\section*{Question: How strong is the Yoneda enhancement when the film absorbs?}

I have a smooth silicon dioxide film under an X-ray beam with a photon energy of 2 keV, above the silicon K edge. For weak scatterers just below the surface, the distorted-wave Born approximation multiplies the intensity leaving at grazing angle $\alpha$ by $|t(\alpha)|^2$, where $t$ is the Fresnel transmission amplitude. Without absorption this factor is 4 at the critical angle $\alpha_c=\sqrt{2\delta}$. What is it for $n=1-\delta+i\beta$ with $\beta>0$?

As a model of the film I use the assumed values $\delta=$ 10⁻⁴ and $\beta=$ 2 × 10⁻⁵. The polarisation is s, and no wave returns from the bottom of the film.

\section*{Answer}

The factor is $4/(1+\sqrt{2\beta/\delta}+\beta/\delta)$, which is 2.18 for your model film. The sign of the middle term depends on the choice of a square root.

\subsection*{Setup}

Let $z$ increase into the film, let the time factor be $e^{-i\omega t}$, and let $k$ be the vacuum wavenumber. For unit incident amplitude the field in the film varies with depth as $t\,e^{ikQz}$, with $Q^2=n^2-\cos^2\alpha$. To first order in $\delta$, $\beta$ and $\alpha^2$,
\begin{equation}
Q^2=\alpha^2-2\delta+2i\beta .
\label{eq:Q}
\end{equation}
Continuity of the field and of its $z$ derivative gives $1+r=t$ and $\alpha(1-r)=Qt$, hence
\begin{equation}
t=\frac{2\alpha}{\alpha+Q},\qquad r=\frac{\alpha-Q}{\alpha+Q}.
\label{eq:fresnel}
\end{equation}

\subsection*{Wrong attempt}

This attempt is wrong from its first line on. At $\alpha=\alpha_c$, equation \eqref{eq:Q} leaves $Q^2=2i\beta$. ``The film absorbs, so the imaginary part of $Q$ must be negative'':
\begin{equation}
Q_{\mathrm{wrong}}=-(1+i)\sqrt{\beta}.
\label{eq:wrongroot}
\end{equation}
Inserting this root in \eqref{eq:fresnel} gives
\begin{equation}
|t|^2_{\mathrm{wrong}}
=\frac{8\delta}{(\sqrt{2\delta}-\sqrt{\beta})^2+\beta}
=\frac{4}{1-\sqrt{2\beta/\delta}+\beta/\delta}.
\label{eq:wrong}
\end{equation}
For the model film the attempt returns 7.05.

\subsection*{The symptom}

Put the same root into the reflected amplitude:
\begin{equation}
|r|^2_{\mathrm{wrong}}
=\frac{1+\sqrt{2\beta/\delta}+\beta/\delta}{1-\sqrt{2\beta/\delta}+\beta/\delta}>1 .
\label{eq:symptom}
\end{equation}
The model film would reflect 3.23 times the power that falls on it, although it has no source of energy. The limit $\beta/\delta\to0$ does not reveal the mistake, because \eqref{eq:wrong} also tends to 4 there.

\subsection*{The faulty line}

The fault is \eqref{eq:wrongroot}. Its square is right, but with the factor $e^{ikQz}$ the intensity varies as $e^{-2k\,\mathrm{Im}(Q)\,z}$. A negative $\mathrm{Im}\,Q$ therefore makes the field grow with depth. In the model film the intensity would rise by a factor $e$ every 11.0 nm. With no wave returning from below, the field must decay, which requires $\mathrm{Im}\,Q>0$.

\subsection*{Mended derivation}

The decaying root at the critical angle is
\begin{equation}
Q=+(1+i)\sqrt{\beta}.
\end{equation}
Then
\begin{equation}
|\alpha_c+Q|^2=(\sqrt{2\delta}+\sqrt{\beta})^2+\beta
=2\delta+2\sqrt{2\delta\beta}+2\beta ,
\end{equation}
and since $|2\alpha_c|^2=8\delta$,
\begin{equation}
\boxed{|t(\alpha_c)|^2=\frac{4}{1+\sqrt{2\beta/\delta}+\beta/\delta}}
\label{eq:right}
\end{equation}
The denominator increases with $\beta/\delta$ and starts from 1. The factor is therefore below 4 for every $\beta>0$ and tends to 4 as $\beta/\delta\to0$.

The change from the growing to the decaying root is illustrated by plotting \eqref{eq:wrong} and \eqref{eq:right} against $\beta/\delta$ on a logarithmic axis, with the angle held at $\alpha_c$. Both curves approach 4 at weak absorption, but the correct factor falls below it as $\beta/\delta$ grows, while the wrong one lies above it. At the model film's ratio $\beta/\delta=$ 0.2 they are at 2.18 and 7.05.

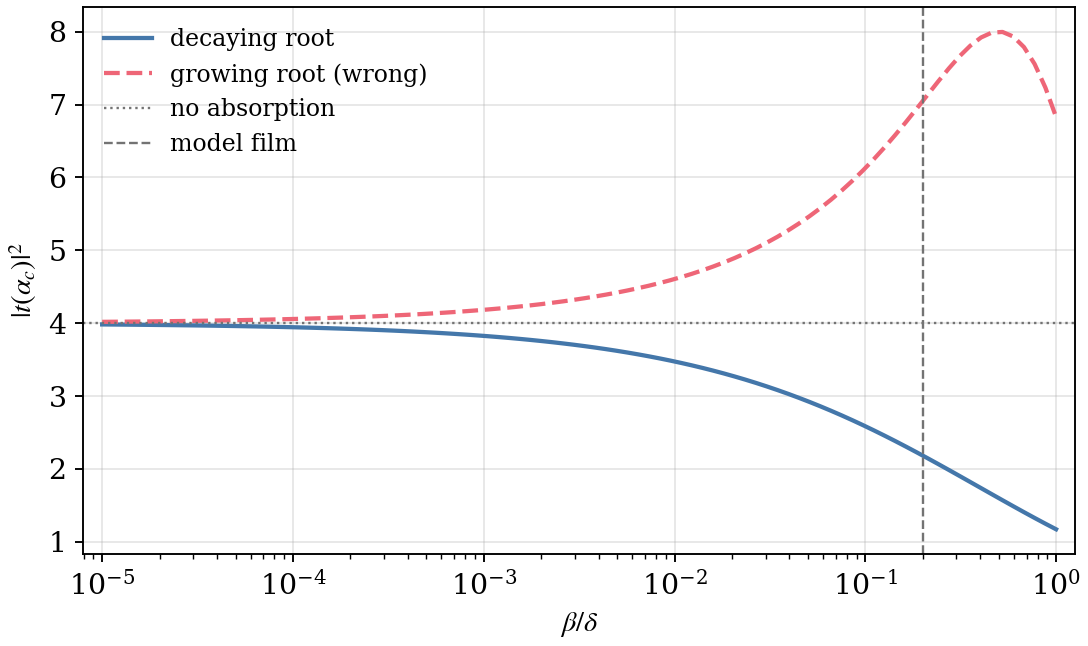

Energy conservation confirms the result. The wave equation in the film equates the lost share of the incident normal flux to the absorption integrated over depth:
\begin{equation}
1-|r|^2=\frac{2\beta k}{\alpha_c}\int_0^\infty |t|^2e^{-2k\sqrt{\beta}\,z}\,dz
=|t|^2\sqrt{\frac{\beta}{2\delta}} .
\end{equation}
With the decaying root, $|r|^2$ is the reciprocal of \eqref{eq:symptom}, so the left side is $2\sqrt{2\beta/\delta}\,/(1+\sqrt{2\beta/\delta}+\beta/\delta)$. Inserting \eqref{eq:right} on the right gives the same expression.

\subsection*{Size of the error}

For the model film at 2 keV:

\begin{center}
\begin{tabular}{lcc}
 & Growing root (wrong) & Decaying root \\
\hline
$|t(\alpha_c)|^2$ & 7.05 & 2.18 \\
$|r(\alpha_c)|^2$ & 3.23 & 0.310 \\
\end{tabular}
\end{center}

The critical angle is 14.1 mrad. Using $n^2-\cos^2\alpha$ and $\sin\alpha$ without expansion changes the correct $|t|^2$ by a relative amount of 3 × 10⁻⁵.

The wrong root overstates the enhancement by a factor of 3.23. Dividing \eqref{eq:wrong} by \eqref{eq:right} reproduces \eqref{eq:symptom}, so this factor equals the impossible reflectivity. If you divide a measured intensity at $\alpha_c$ by the wrong enhancement, the scattering strength you infer is too small by that same factor.